\section*{The pair distribution function to first order in the density, and the depletion attraction}

\subsection*{Problem}

A classical fluid of number density $\rho$ has the pair potential $v(r)$, the pair distribution function $g(r)$ and the cavity function $y(r)=g(r)e^{\beta v(r)}$, where $\beta=1/k_BT$.

\begin{enumerate}
\item[(a)] Express $y(r)$ through grand canonical averages of Mayer functions.
\item[(b)] Expand $y(r)$ and $g(r)$ to first order in $\rho$.
\item[(c)] Evaluate the result for hard spheres and find $g$ at contact.
\item[(d)] Show that the virial theorem and the compressibility equation then give the same third virial coefficient.
\item[(e)] Find the effective potential and the force between two large hard spheres in a dilute fluid of small ones.
\item[(f)] Evaluate the potential and the force for a model suspension.
\end{enumerate}

\subsection*{Premises and conventions}

\textbf{P1.} The particles are identical, obey classical statistical mechanics in three dimensions and feel no external field. They occupy a volume $V$ at temperature $T$ and chemical potential $\mu$. The activity is $z=e^{\beta\mu}/\Lambda^3$, with $\Lambda$ the thermal wavelength. A label $i$ stands for the position $\mathbf r_i$, the symbol $di$ for $d^3r_i$, and $r_{ij}=|\mathbf r_i-\mathbf r_j|$.

\textbf{P2.} The potential energy is a sum of central pair terms, and each pair has a Mayer function:
\begin{equation}
U_N=\sum_{i<j}v(r_{ij}),\qquad f(r)=e^{-\beta v(r)}-1 .
\label{eq:mayer}
\end{equation}
The potential is stable, $U_N\ge -Nb$ for all $N$ with a constant $b$, and regular, meaning that $C=\int|f|\,d^3r$ is finite. Stability for $N=2$ bounds $v$ from below, so $|f|$ has a finite upper bound $m$.

\textbf{P3.} The limit $V\to\infty$ is taken at small activity. Under P2, the convergence theorems of Ruelle and Penrose provide constants $z_0>0$ and $c$ with the following properties for $z<z_0$. The $n$-particle densities defined below have infinite-volume limits that are analytic in $z$, are invariant under translations and rotations, and obey $\rho^{(n)}\le(cz)^n$. The series for $\rho^{(2)}-\rho^2$ may be integrated over the separation term by term.

The grand partition function, and the average of a function $A_N$ of the positions, are
\begin{equation}
\Xi=\sum_{N=0}^{\infty}\frac{z^N}{N!}\int e^{-\beta U_N}\,d1\cdots dN,
\qquad
\langle A\rangle=\frac1\Xi\sum_{N=0}^{\infty}\frac{z^N}{N!}\int A_N\,e^{-\beta U_N}\,d1\cdots dN .
\label{eq:grand}
\end{equation}
The $n$-particle densities are
\begin{equation}
\rho^{(n)}(1,\dots,n)=\frac1\Xi\sum_{N=n}^{\infty}\frac{z^N}{(N-n)!}\int e^{-\beta U_N}\,d(n+1)\cdots dN .
\label{eq:rhon}
\end{equation}
In the uniform fluid $\rho^{(1)}=\rho$, and $g$ is defined by $\rho^{(2)}(1,2)=\rho^2g(r_{12})$.

\subsection*{Solution to (a): the cavity function as a ratio of averages}

For a function $\phi$ of one position, define
\begin{equation}
G[\phi]=\Big\langle\prod_i\big[1+\phi(i)\big]\Big\rangle ,
\label{eq:G}
\end{equation}
where the product runs over all particles of the configuration. For two fixed points 1 and 2, write $f_1(i)=f(r_{1i})$ and $f_2(i)=f(r_{2i})$.

\emph{One fixed particle.} Put $n=1$ and $N=M+1$ in \eqref{eq:rhon}. The energy is the energy $U_M$ of the $M$ integrated particles plus their interactions with particle 1. By \eqref{eq:mayer},
\begin{equation}
e^{-\beta U_{M+1}}=e^{-\beta U_M}\prod_{i=2}^{M+1}\big[1+f_1(i)\big].
\end{equation}
The weight of this term is $z\cdot z^M/M!$. The sum over $M$ is therefore $z$ times an average of the form \eqref{eq:grand}:
\begin{equation}
\rho=z\,G[f_1].
\label{eq:one}
\end{equation}
Translation invariance gives $G[f_2]=G[f_1]$.

\emph{Two fixed particles.} Put $n=2$ and $N=M+2$. The energy now contains the direct term $v(r_{12})$, the energy $U_M$, and the interactions of each integrated particle with both fixed ones:
\begin{equation}
e^{-\beta U_{M+2}}=e^{-\beta v(r_{12})}\,e^{-\beta U_M}\prod_{i=3}^{M+2}\big[1+f_1(i)\big]\big[1+f_2(i)\big].
\end{equation}
The direct factor does not depend on the integration variables and comes out of the sum. The two brackets multiply to $1+\phi_{12}(i)$, so
\begin{equation}
\rho^{(2)}(1,2)=z^2e^{-\beta v(r_{12})}\,G[\phi_{12}],
\qquad
\phi_{12}=f_1+f_2+f_1f_2 .
\label{eq:two}
\end{equation}
Divide \eqref{eq:two} by $\rho^2=z^2G[f_1]G[f_2]$. The activity cancels, leaving
\begin{equation}
g(r_{12})=e^{-\beta v(r_{12})}\,y(r_{12}),
\qquad
y(r_{12})=\frac{G[\phi_{12}]}{G[f_1]\,G[f_2]} .
\label{eq:ratio}
\end{equation}
The ratio contains no factor for the direct interaction of 1 with 2. It therefore defines $y$ inside a hard core as well, where the product $ge^{\beta v}$ has the indeterminate form $0\cdot\infty$.

For hard spheres, each product in \eqref{eq:ratio} equals one if no particle overlaps a sphere placed at the fixed point or points, and zero otherwise. Then $G[f_1]$ is the probability of finding a cavity at 1, and $G[\phi_{12}]$ is the probability of finding cavities at 1 and 2 together.

\subsection*{Solution to (b): expansion in the density}

\emph{Step 1: the series for $G$.} Multiplying out the product in \eqref{eq:G} gives one term for each subset of the particles:
\begin{equation}
\prod_i\big[1+\phi(i)\big]=1+\sum_i\phi(i)+\sum_{i<j}\phi(i)\phi(j)+\cdots .
\end{equation}
Since $U_N$ is symmetric in the labels, the $\binom Nn$ subsets of size $n$ have equal integrals. Their total weight is $\binom Nn z^N/N!=z^N/[n!\,(N-n)!]$. Summing over $N$ at fixed $n$ reproduces the definition \eqref{eq:rhon}, and so
\begin{equation}
G[\phi]=1+\sum_{n=1}^{\infty}\frac1{n!}\int\rho^{(n)}(1,\dots,n)\,\phi(1)\cdots\phi(n)\,d1\cdots dn ,
\label{eq:series}
\end{equation}
in which all the labels are integration variables.

\emph{Step 2: the remainder.} Let $J=\int|\phi|\,d^3r$. By P3 the $n$th term of \eqref{eq:series} is at most $(czJ)^n/n!$ in magnitude. This bound is summable, and
\begin{equation}
\Big|G[\phi]-1-\rho\int\phi\,d^3r\Big|\le e^{czJ}-1-czJ=O(z^2).
\label{eq:bound}
\end{equation}
For $\phi=f_1$ or $f_2$ we have $J=C$, and for $\phi=\phi_{12}$ we have $J\le(2+m)C$. The estimate is thus uniform in $r_{12}$.

\emph{Step 3: from activity to density.} Equations \eqref{eq:one} and \eqref{eq:bound} give $\rho=z+O(z^2)$. This analytic function has unit slope at the origin and can be inverted there, with $z=\rho+O(\rho^2)$. A remainder of order $z^2$ is therefore of order $\rho^2$.

\emph{Step 4: the three averages.} Define
\begin{equation}
B_2=-\frac12\int f(r)\,d^3r,
\qquad
y_1(r_{12})=\int f(r_{13})\,f(r_{32})\,d3 .
\label{eq:y1}
\end{equation}
A shift of the integration variable shows that $f_1$ and $f_2$ each integrate to $-2B_2$. Hence $\phi_{12}$ integrates to $-4B_2+y_1$, and
\begin{align}
G[f_1]=G[f_2]&=1-2B_2\rho+O(\rho^2),\label{eq:Gone}\\
G[\phi_{12}]&=1-4B_2\rho+\rho\,y_1(r_{12})+O(\rho^2).\label{eq:Gtwo}
\end{align}

\emph{Step 5: the ratio.} By \eqref{eq:Gone}, the reciprocal of the denominator in \eqref{eq:ratio} is $1+4B_2\rho+O(\rho^2)$. On multiplying it by \eqref{eq:Gtwo}, the terms in $B_2$ cancel at first order:
\begin{equation}
\boxed{\,y(r_{12})=1+\rho\int f(r_{13})\,f(r_{32})\,d3+O(\rho^2)\,}
\label{eq:main}
\end{equation}
The pair distribution function follows from \eqref{eq:ratio}:
\begin{equation}
g(r)=e^{-\beta v(r)}\big[1+\rho\,y_1(r)+O(\rho^2)\big].
\label{eq:g}
\end{equation}
Both results hold under P1--P3.

In the language of diagrams, the fixed points 1 and 2 are root points, an integrated point is a field point carrying a factor $\rho$, and each Mayer function is a bond. The numerator \eqref{eq:Gtwo} contains three diagrams with one field point: that point is bonded to root 1 alone, to root 2 alone, or to both. The denominator removes the first two. What remains is the chain 1--3--2, in which a third particle couples the two roots.

Where $v$ is finite, the potential of mean force $w=-k_BT\ln g$ is obtained by expanding the logarithm of \eqref{eq:g}:
\begin{equation}
w(r)=v(r)-\rho k_BT\,y_1(r)+O(\rho^2).
\label{eq:pmf}
\end{equation}

\subsection*{Solution to (c): hard spheres}

For hard spheres of diameter $\sigma$, the potential is infinite for $r<\sigma$ and zero beyond. Thus $f=-1$ for $r<\sigma$ and $f=0$ beyond. The product $f(r_{13})f(r_{32})$ equals $+1$ when point 3 lies within $\sigma$ of both roots, and vanishes otherwise. So $y_1$ is the volume common to two balls of \emph{radius} $\sigma$ whose centres are a distance $r$ apart.

We compute this volume for a general radius $L$. For $r\ge2L$ the balls do not overlap. For $r<2L$ the plane midway between the centres cuts the common region into two equal caps. Measure the distance $s$ along the axis from one centre. The cap belonging to that ball extends from $s=r/2$ to $s=L$, and its cross-section is a disc of area $\pi(L^2-s^2)$. Therefore
\begin{align}
V_{\rm ov}(r;L)&=2\int_{r/2}^{L}\pi(L^2-s^2)\,ds
=2\pi\Big(\frac{2L^3}{3}-\frac{L^2r}{2}+\frac{r^3}{24}\Big)\notag\\
&=\frac{4\pi L^3}{3}\Big(1-\frac{3r}{4L}+\frac{r^3}{16L^3}\Big)
=\frac{\pi}{12}(2L-r)^2(4L+r).
\label{eq:lens}
\end{align}
At $r=0$ this is the volume of one ball. The factorised form shows that the volume and its slope both vanish at $r=2L$.

Set $L=\sigma$ and $x=r/\sigma$, and introduce the packing fraction $\eta=\pi\rho\sigma^3/6$. Since $4\pi\rho\sigma^3/3=8\eta$, equation \eqref{eq:main} becomes
\begin{equation}
y(r)=
\begin{cases}
1+8\eta\Big(1-\dfrac{3x}{4}+\dfrac{x^3}{16}\Big)+O(\eta^2), & 0\le x<2,\\
1+O(\eta^2), & x\ge2 .
\end{cases}
\label{eq:yhs}
\end{equation}
By \eqref{eq:ratio}, $g=0$ for $x<1$ and $g=y$ for $x>1$. At $x=1$ the bracket equals $1-\frac34+\frac1{16}=\frac5{16}$, so the contact value is
\begin{equation}
\boxed{\,g(\sigma^+)=y(\sigma)=1+\tfrac52\,\eta+O(\eta^2)\,}
\label{eq:contact}
\end{equation}
The first-order term is positive and decreasing for $1<x<2$. By \eqref{eq:pmf}, the potential of mean force is attractive in this range at first order, although $v$ vanishes there.

The value at $x=0$ provides a check. When the roots coincide, $1+\phi_{12}=(1+f_1)^2=1+f_1$, because $1+f_1$ is either zero or one. Equations \eqref{eq:ratio} and \eqref{eq:one} then give $y(0)=1/G[f_1]=z/\rho$. From \eqref{eq:y1}, $B_2=2\pi\sigma^3/3$, and \eqref{eq:Gone} yields $y(0)=1+8\eta+O(\eta^2)$, in agreement with \eqref{eq:yhs}.

\subsection*{Solution to (d): two routes to the pressure}

For hard spheres the virial theorem relates the pressure $p$ to the contact value. Inserting \eqref{eq:contact},
\begin{equation}
\frac{\beta p}{\rho}=1+4\eta\,g(\sigma^+)=1+4\eta+10\eta^2+O(\eta^3).
\label{eq:virial}
\end{equation}

The compressibility equation of a uniform fluid involves $g$ at all separations:
\begin{equation}
k_BT\Big(\frac{\partial\rho}{\partial p}\Big)_T=1+\rho\int\big[g(r)-1\big]\,d^3r .
\end{equation}
By P3 the expansion may be integrated term by term. After the angular integration, $\rho\,d^3r$ becomes $24\eta\,x^2dx$. The core, where $g-1=-1$, contributes $-8\eta$. The shell $1<x<2$ contributes $192\eta^2$ times
\begin{equation}
\int_1^2x^2\Big(1-\frac{3x}{4}+\frac{x^3}{16}\Big)dx=\frac73-\frac{45}{16}+\frac{21}{32}=\frac{17}{96}.
\end{equation}
Adding the contributions and taking the reciprocal gives
\begin{align}
k_BT\Big(\frac{\partial\rho}{\partial p}\Big)_T&=1-8\eta+34\eta^2+O(\eta^3),\\
\beta\Big(\frac{\partial p}{\partial\rho}\Big)_T&=1+8\eta+(64-34)\eta^2+O(\eta^3).
\end{align}
Integrate with respect to $\rho$ from $p=0$ at $\rho=0$, and divide by $\rho$. The coefficient of $\eta^k$ is thereby divided by $k+1$, which gives $1+4\eta+10\eta^2$, as in \eqref{eq:virial}. With the virial series written as $\beta p/\rho=1+B_2\rho+B_3\rho^2+\cdots$, both routes yield
\begin{equation}
B_3=10\Big(\frac{\pi\sigma^3}{6}\Big)^2=\frac{5\pi^2\sigma^6}{18}=\frac58B_2^2 .
\end{equation}

\subsection*{Solution to (e): two large spheres among small ones}

\emph{Further premises.} The large spheres, of radius $R$, are hard towards one another, so their centres stay at least $2R$ apart. The small spheres have radius $a$, and their centres are excluded from a ball of radius $L=R+a$ around each large centre. Among themselves the small spheres interact through a potential $v_{ss}$ that satisfies P2, at an activity that satisfies P3. The solvent is a structureless background. The activity $z_b$ of the large spheres tends to zero before the volume tends to infinity.

\emph{Reduction to part (a).} The grand sum of the mixture is a power series in $z_b$. The leading term of the large-sphere density contains one large sphere, and the leading term of their pair density contains two. Factorising the Boltzmann weights as in part (a) gives
\begin{equation}
\rho_b=z_bG_s[f_1]+O(z_b^2),
\qquad
\rho_{bb}^{(2)}=z_b^2e^{-\beta v_{bb}(r)}G_s[\phi_{12}]+O(z_b^3).
\end{equation}
Here $v_{bb}$ is the hard core of the large spheres, and $G_s$ is the average \eqref{eq:G} in the pure fluid of small spheres, whose density is $\rho_s$. The functions $f_1$ and $f_2$ are now large--small Mayer functions, equal to $-1$ within $L$ of the respective large centre and zero outside. As $z_b\to0$, the cavity function $y_{bb}$ is the ratio \eqref{eq:ratio} with $G_s$ in place of $G$.

Part (b) required the bonds to the roots to be bounded and integrable, and did not require them to equal the bonds within the fluid. It therefore applies here, and the chain integral is the volume \eqref{eq:lens}:
\begin{equation}
y_{bb}(r)=1+\rho_sV_{\rm ov}(r;R+a)+O(\rho_s^2).
\label{eq:ybb}
\end{equation}

\emph{Effective potential.} By \eqref{eq:G}, $G_s[\phi_{12}]$ is the grand partition function of the small spheres with two fixed large spheres present, divided by that without them. So $-k_BT\ln G_s[\phi_{12}]$ is the change of grand potential on inserting the pair, and $-k_BT\ln G_s[f_1]$ is the change on inserting one sphere. The effective potential $W$ is the first change minus twice the second. For $r>2R$, where the direct potential vanishes,
\begin{equation}
W(r)=-k_BT\ln y_{bb}(r)=-\rho_sk_BT\,V_{\rm ov}(r;R+a)+O(\rho_s^2).
\label{eq:W}
\end{equation}
The first-order term is independent of $v_{ss}$. It is negative for $r<2L$ because the overlap of the two exclusion balls enlarges the volume open to the small centres by $V_{\rm ov}$.

\emph{The Asakura--Oosawa model.} Now take the small spheres to be mutually penetrable, $v_{ss}=0$. Equation \eqref{eq:rhon} then gives $\rho_s^{(n)}=\rho_s^n$, and the series \eqref{eq:series} is that of the exponential:
\begin{equation}
G_s[\phi]=\exp\Big(\rho_s\int\phi\,d^3r\Big).
\end{equation}
In the ratio \eqref{eq:ratio} the exponents subtract, and $\phi_{12}-f_1-f_2=f_1f_2$. Hence
\begin{equation}
y_{bb}(r)=\exp\big[\rho_sV_{\rm ov}(r;R+a)\big].
\label{eq:exp}
\end{equation}
In this model the remainder in \eqref{eq:W} vanishes at every density.

Introduce the surface gap $h=r-2R$, the small-sphere volume $\omega=4\pi a^3/3$ and the packing fraction $\eta_s=\rho_s\omega$. In \eqref{eq:lens} we have $2L-r=2a-h$ and $4L+r=6R+4a+h$. The depletion potential is therefore
\begin{equation}
\boxed{\,\beta W=-\eta_s\,\frac{(2a-h)^2(6R+4a+h)}{16a^3},\qquad 0\le h\le2a\,}
\label{eq:AO}
\end{equation}
and $W=0$ for $h\ge2a$. Its range is one small-sphere diameter. At contact,
\begin{equation}
\beta W(h=0)=-\eta_s\Big(1+\frac{3R}{2a}\Big).
\label{eq:depth}
\end{equation}

\emph{Force.} Count the force as positive when it pushes the spheres apart. Differentiating \eqref{eq:lens} gives $dV_{\rm ov}/dr=-\pi(L^2-r^2/4)$, so for $2R\le r\le2L$
\begin{equation}
F=-\frac{dW}{dr}=-p_s\,\pi\Big(L^2-\frac{r^2}{4}\Big),
\qquad p_s=\rho_sk_BT .
\label{eq:force}
\end{equation}
The force is attractive. Its magnitude is the ideal osmotic pressure $p_s$ times the area of the circle in which the surfaces of the two exclusion balls intersect. At contact it equals $\pi p_sa(2R+a)$.

\subsection*{Solution to (f): numerical illustration}

Take the Asakura--Oosawa model with the assumed parameters $R=100$~nm, $a=10$~nm and $\eta_s=0.05$, at $T=300$~K. Then $k_BT=25.9$~meV, the exclusion radius is $L=110$~nm, and the attraction extends to a gap of $2a=20$~nm. The osmotic pressure is $p_s=\eta_sk_BT/\omega=49.4$~Pa.

Equations \eqref{eq:lens}, \eqref{eq:AO}, \eqref{eq:ybb}, \eqref{eq:exp} and \eqref{eq:force} give, in that order, the columns to the right of the gap.

\begin{center}
\begin{tabular}{cccccc}
\hline
$h$ (nm) & $V_{\rm ov}/\omega$ & $\beta W$ & $1+\rho_sV_{\rm ov}$ & $\exp(\rho_sV_{\rm ov})$ & $F$ (pN)\\
\hline
0 & $16$ & $-0.800$ & $1.800$ & $2.226$ & $-0.326$\\
5 & $9.07$ & $-0.454$ & $1.454$ & $1.574$ & $-0.248$\\
10 & $4.06$ & $-0.203$ & $1.203$ & $1.225$ & $-0.167$\\
15 & $1.02$ & $-0.0512$ & $1.051$ & $1.053$ & $-0.0845$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:exp}, the expansion parameter of $y_{bb}$ is $\rho_sV_{\rm ov}$, which at contact is $1+3R/2a=16$ times the packing fraction $\eta_s$. The first-order form of $y_{bb}$ lies below the exponential by 19 percent at contact and by 0.13 percent at $h=15$~nm, whereas the first-order form of $W$ has no remainder in this model.

The exact cavity function of the Asakura--Oosawa model and its first-order form are compared in the figure as functions of the gap $h$, for $R=100$~nm, $a=10$~nm and $\eta_s=0.05$. The curves differ most at contact, where $\rho_sV_{\rm ov}=0.800$ and they reach 2.23 and 1.80, respectively. They merge as the overlap volume shrinks, and both fall to one with zero slope at $h=2a=20$~nm.

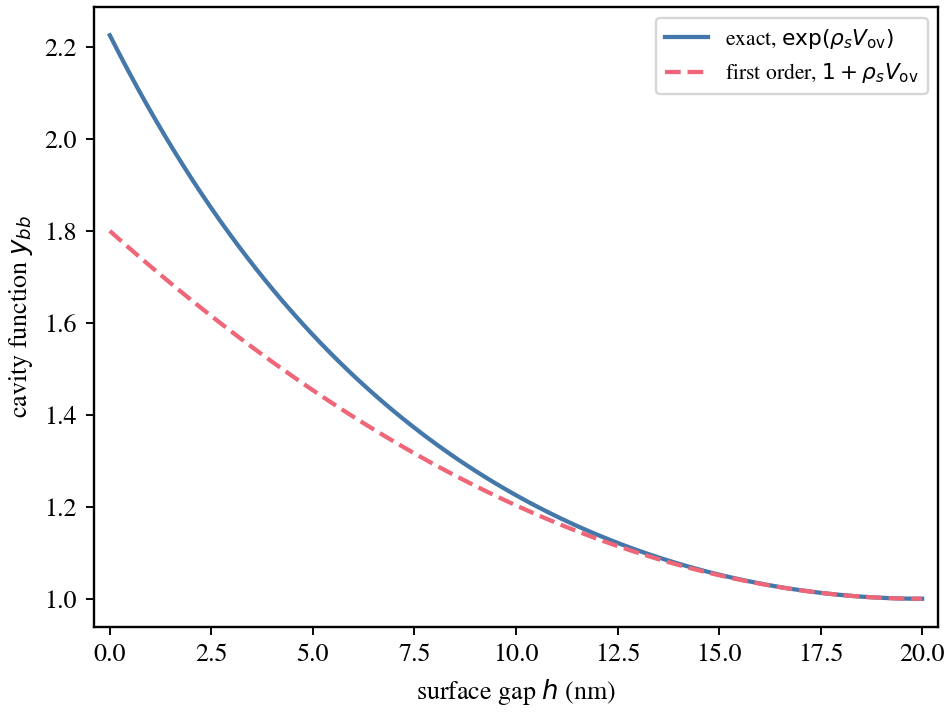

From \eqref{eq:depth}, the depletion well of the model has the depth $0.800\,k_BT$, or $20.7$~meV. At contact the two large spheres are pressed together by a force of $0.326$~pN, and their pair distribution function is $g_{bb}(2R^+)=2.23$.